# Does etching a damage layer reduce the mean crack depth of a GaAs wafer?

## Question

I am modelling a GaAs wafer that has been ground on one face and then thinned further by a wet chemical etch. Grinding leaves cracks in that face, and I want the failure probability after the etch. My premises are these:

- The number of cracks in the stressed area is Poisson distributed with mean $N$ before the etch.
- Their depths $a$ are independent of each other and of the number, with density $\frac{1}{q}\exp(-a/q)$ for $a\ge 0$. The mean depth is therefore $q$.
- The etch removes a uniform thickness $e$ from the face. It neither moves nor blunts the crack tips. A crack with $a\le e$ disappears.
- The thinned wafer then carries a uniform tensile stress $s$ normal to the crack planes. The cracks do not interact.
- A crack of depth $a$ has the stress intensity $K=Ys\sqrt a$, with one constant $Y$ for all depths. The factor $\sqrt\pi$ is contained in $Y$.
- The wafer breaks if at least one crack has $K\ge K_c$.

For numbers I use a model wafer with assumed parameters: $K_c$ = 0.4 MPa m$^{1/2}$, $Y$ = 2, $q$ = 2 µm and $N$ = 1000. The etch removes $e$ = 1 µm, and the stress is $s$ = 50 MPa.

What is the failure probability, and how much strength does the etch add? May I take the formula for the unetched wafer and write $q-e$ in place of $q$?

## Answer

No. The cracks that survive the etch still have the mean depth $q$. What falls is their number, from a mean of $N$ to a mean of $N\exp(-e/q)$. The failure probability is

$$
P_f(s,e)=1-\exp\left[-N\exp\left(-\frac{e}{q}-\frac{K_c^2}{Y^2 q s^2}\right)\right].
$$

Here $e$ is the etched depth throughout, and the exponential function is written $\exp$. All numbers below belong to your model wafer, since they rest on its assumed parameters.

### The starting point: the unetched wafer

The condition $Ys\sqrt a\ge K_c$ is the same as $a\ge a_c$, with the critical depth

$$
a_c=\frac{K_c^2}{Y^2s^2}.
$$

At your stress, $a_c$ = 16 µm. One crack is critical with probability

$$
p=\int_{a_c}^{\infty}\frac{1}{q}\exp\left(-\frac{a}{q}\right)da=\exp\left(-\frac{a_c}{q}\right).
$$

If there are $n$ cracks, none is critical with probability $(1-p)^n$. Averaging over the Poisson distribution of $n$ gives the survival probability of the wafer:

$$
\sum_{n=0}^{\infty}\exp(-N)\frac{N^n}{n!}(1-p)^n=\exp(-Np).
$$

Hence $P_f(s,0)=1-\exp[-N\exp(-a_c/q)]$. For your wafer this is 0.285.

### A wrong attempt

**The following derivation is wrong, and so is its answer.**

> **Wrong, line 1.** Before the etch the depths are exponentially distributed with mean $q$.
>
> **Wrong, line 2.** The etch takes $e$ off the depths, so the mean depth of the cracks is now $q-e$.
>
> **Wrong, line 3.** The $N$ cracks therefore have exponentially distributed depths with mean $q-e$, and
> $$P_{\text{wrong}}=1-\exp\left[-N\exp\left(-\frac{a_c}{q-e}\right)\right].$$
>
> **Wrong, line 4.** At a fixed failure probability the product $(q-e)s^2$ is fixed, so the strength rises by the factor
> $$G_{\text{wrong}}=\frac{1}{\sqrt{1-e/q}}.$$

For your wafer this attempt predicts a failure probability of 1.13 × 10⁻⁴ and a strength gain of 41.4 per cent. Both values are wrong.

### The symptom

Let the etched depth approach the original mean depth, $e\to q$ from below. In the wrong formula $a_c/(q-e)$ grows without bound, so $P_{\text{wrong}}\to0$ at every finite stress. The wafer would become unbreakable.

The premises contradict this. A crack that was deeper than $q+a_c$ before the etch is deeper than $a_c$ after an etch of depth $q$. The mean number of such cracks is

$$
N\exp\left(-1-\frac{a_c}{q}\right),
$$

which is positive. For your wafer it equals 0.123, and the failure probability at $e=q$ is 0.116 instead of zero.

Beyond $e=q$ the attempt breaks down openly. The supposed mean depth $q-e$ is negative, and $\exp[-a_c/(q-e)]$, which was meant to be the probability that one crack is critical, exceeds 1.

### The faulty line

Line 2 is at fault. The subtraction it performs corresponds to the average

$$
\int_0^\infty (a-e)\frac{1}{q}\exp\left(-\frac{a}{q}\right)da=q-e.
$$

This average includes every crack with $a<e$ and gives it a negative depth $a-e$. Those cracks no longer exist. Their negative entries pull the average down, although they say nothing about the cracks that remain.

Two other averages have a direct meaning. If each removed crack is counted with depth zero, the mean over all original cracks is

$$
\int_e^\infty (a-e)\frac{1}{q}\exp\left(-\frac{a}{q}\right)da=q\exp\left(-\frac{e}{q}\right).
$$

If the average runs over the surviving cracks alone, this integral has to be divided by the surviving fraction $\exp(-e/q)$. The result is

$$
\langle a-e\rangle_{a>e}=q .
$$

The etch shortens each surviving crack by $e$, but it also deletes the shallow cracks from the population. For exponential depths the two effects on the mean cancel.

Repairing the number of cracks alone does not save the attempt. If $N$ is replaced by $N\exp(-e/q)$ while $q-e$ is kept as the mean, the failure probability still tends to zero as $e\to q$, and the contradiction remains.

### The mended derivation

**Step 1: count the survivors.** A crack survives the etch if $a>e$, which has the probability $\exp(-e/q)$. The mean number of surviving cracks is

$$
N_e=N\exp\left(-\frac{e}{q}\right).
$$

**Step 2: find their depths.** Let $b=a-e$ be the depth of a survivor, measured from the new surface. Its density is the original density at $a=b+e$, divided by the surviving fraction:

$$
f(b)=\frac{\frac{1}{q}\exp[-(b+e)/q]}{\exp(-e/q)}=\frac{1}{q}\exp\left(-\frac{b}{q}\right),\qquad b\ge0.
$$

This is the original distribution with the original mean.

**Step 3: find the critical cracks.** A survivor is critical if $b\ge a_c$, with probability $\exp(-a_c/q)$. An original crack therefore survives and is critical with probability

$$
p_e=\exp\left(-\frac{e}{q}\right)\exp\left(-\frac{a_c}{q}\right)=\exp\left(-\frac{e+a_c}{q}\right).
$$

The same value follows directly from the original depths, because the condition $b\ge a_c$ means $a\ge e+a_c$.

**Step 4: apply the Poisson average.** The sum used for the unetched wafer holds with $p_e$ in place of $p$. The mean number of critical cracks is $\mu=Np_e$, and

$$
P_f=1-\exp(-\mu)=1-\exp\left[-N\exp\left(-\frac{e+a_c}{q}\right)\right].
$$

Inserting $a_c=K_c^2/(Y^2s^2)$ gives the formula at the head of this answer.

Two limits check it. At $e=0$ the unetched result returns. As $s\to\infty$ the critical depth goes to zero and $P_f\to1-\exp(-N_e)$, which is the probability that at least one crack is left. With probability $\exp(-N_e)$ no crack is left, and these premises then set no finite strength.

### The strength gain

Define $s_P$ as the stress at which the failure probability equals a chosen value $P$, and abbreviate

$$
\Lambda=-\ln(1-P),\qquad L=\ln\frac{N}{\Lambda}.
$$

Setting $\mu=\Lambda$ gives $e+a_c=qL$, and therefore

$$
s_P(e)=\frac{K_c}{Y\sqrt{qL-e}},\qquad 0\le e<qL .
$$

The strength gain at fixed failure probability is

$$
G=\frac{s_P(e)}{s_P(0)}=\frac{1}{\sqrt{1-e/(qL)}} .
$$

The length $qL$ has a plain meaning. Before the etch, the deepest crack exceeds a depth $x\ge 0$ with probability $1-\exp[-N\exp(-x/q)]$, and this equals $P$ at $x=qL$. So there is a depth from which $e$ may be subtracted: that of the deepest crack, which decides the strength. The wrong attempt subtracts $e$ from the mean depth instead.

The derivative of $G$ with respect to $e$ at $e=0$ is $1/(2qL)$. For $G_{\text{wrong}}$ it is $1/(2q)$. For $L>1$ the wrong attempt thus overstates the initial gain per etched depth by the factor $L$. For the median strength, $P=1/2$ and $\Lambda=\ln 2$, so this factor is 7.27 in your model.

### The size of the error for your wafer

The unetched and etched wafers are compared at the same stress $s$ in the table's first two rows. The median strength is $s_P$ at $P=1/2$.

| Quantity | Unetched | Etched, correct | Etched, wrong |
|---|---:|---:|---:|
| Mean number of critical cracks | 0.335 | 0.203 | 1.13 × 10⁻⁴ |
| Failure probability | 0.285 | 0.184 | 1.13 × 10⁻⁴ |
| Median strength (MPa) | 52.4 | 54.3 | 74.2 |
| Gain factor of the median strength | 1 | 1.04 | 1.41 |

The correct gain in median strength is 3.62 per cent, against the wrong 41.4 per cent. The wrong failure probability is too small by a factor of 1640.

The correct and the wrong failure probability after the etch are compared with that of the unetched wafer as the stress $s$ varies, with $e$ = 1 µm, $q$ = 2 µm, $N$ = 1000, $K_c$ = 0.4 MPa m$^{1/2}$ and $Y$ = 2 held fixed. The correct curve lies only slightly to the right of the unetched one, while the wrong curve is shifted much further towards high stress. Each curve crosses the line $P_f=1/2$ at its median strength.

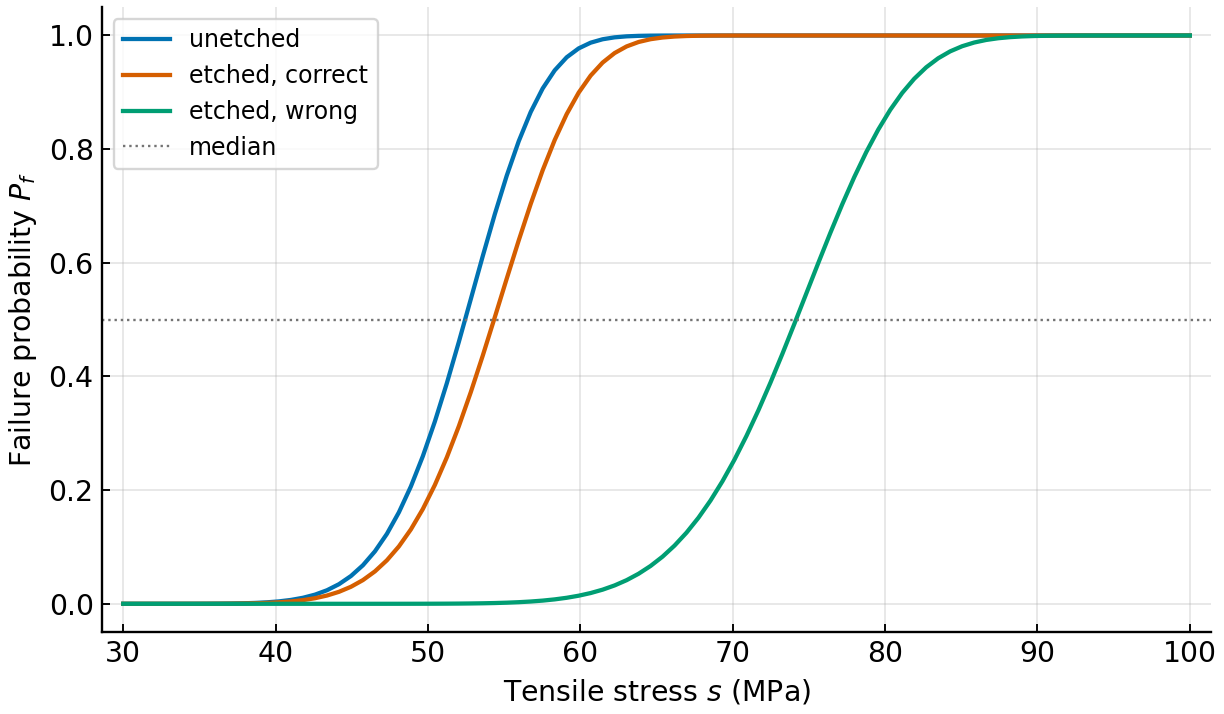

The sign of the error follows from the difference of the two exponents. For $e<q$,

$$
\frac{a_c}{q-e}-\frac{e+a_c}{q}=\frac{e\,(a_c+e-q)}{q\,(q-e)} .
$$

The wrong formula understates the risk when $a_c>q-e$ and overstates it when $a_c<q-e$. At $a_c=q-e$ the two formulas agree, so a comparison at that one stress would not reveal the slip. Your wafer lies on the side where the risk is understated: $a_c$ is 16 µm and $q-e$ is 1 µm.

Deeper etches show how the correct result continues past the point where the wrong one fails. The failure probability is again taken at your stress $s$.

| Etched depth | Mean number of cracks left | Correct failure probability | Correct median gain $G$ | Wrong gain |
|---|---:|---:|---:|---:|
| 0 | 1000 | 0.285 | 1 | 1 |
| $q/2$ | 607 | 0.184 | 1.04 | 1.41 |
| $q$ | 368 | 0.116 | 1.08 | diverges |
| $2q$ | 135 | 0.0444 | 1.17 | undefined |
| $4q$ | 18.3 | 0.00613 | 1.49 | undefined |

### What the slip does to an etch specification

Suppose the failure probability at your stress must come down to a target of 0.01. With $\Lambda$ and $L$ evaluated at this target, the correct condition $e+a_c=qL$ gives

$$
e_{\text{needed}}=qL-a_c .
$$

This is 7.02 µm. The wrong formula would demand $a_c/(q-e)=L$, and hence

$$
e_{\text{wrong}}=q-\frac{a_c}{L},
$$

which is 0.610 µm. A wafer etched to that wrong depth has, by the correct formula, a failure probability of 0.219 rather than 0.01.

### A test on fracture data

The correct formula can be put in a form that separates it from the wrong one. Taking logarithms twice gives

$$
\ln[-\ln(1-P_f)]=\ln N-\frac{a_c}{q}-\frac{e}{q}.
$$

At fixed stress the left side falls linearly with $e$, with slope $-1/q$. The slope does not depend on the stress. In the wrong formula the corresponding slope is $-a_c/(q-e)^2$, which depends on both the stress and the etched depth.

Two failure probabilities at the same stress, $P_0$ without the etch and $P_1$ with it, therefore determine the mean depth:

$$
q=\frac{e}{\ln\left[\dfrac{\ln(1-P_0)}{\ln(1-P_1)}\right]} .
$$

Putting in the correct values from the first table returns $q$ = 2 µm, the value assumed at the start.

### Where the exponential form enters

For a general depth distribution, let $S(x)$ be the probability that a crack is deeper than $x$. Steps 3 and 4 then give

$$
P_f=1-\exp[-N\,S(e+a_c)] .
$$

The unchanged mean depth comes from $S(x)=\exp(-x/q)$, for which $S(e+a_c)=S(e)S(a_c)$. Depths spread uniformly between 0 and $D$ behave differently: for $e<D$ the survivors have the mean depth $(D-e)/2$. The original mean was $D/2$, so it falls by $e/2$. Subtracting the full $e$ from the mean would be wrong there too.

For your exponential damage layer the rule is to keep $q$ and replace $N$ by $N\exp(-e/q)$.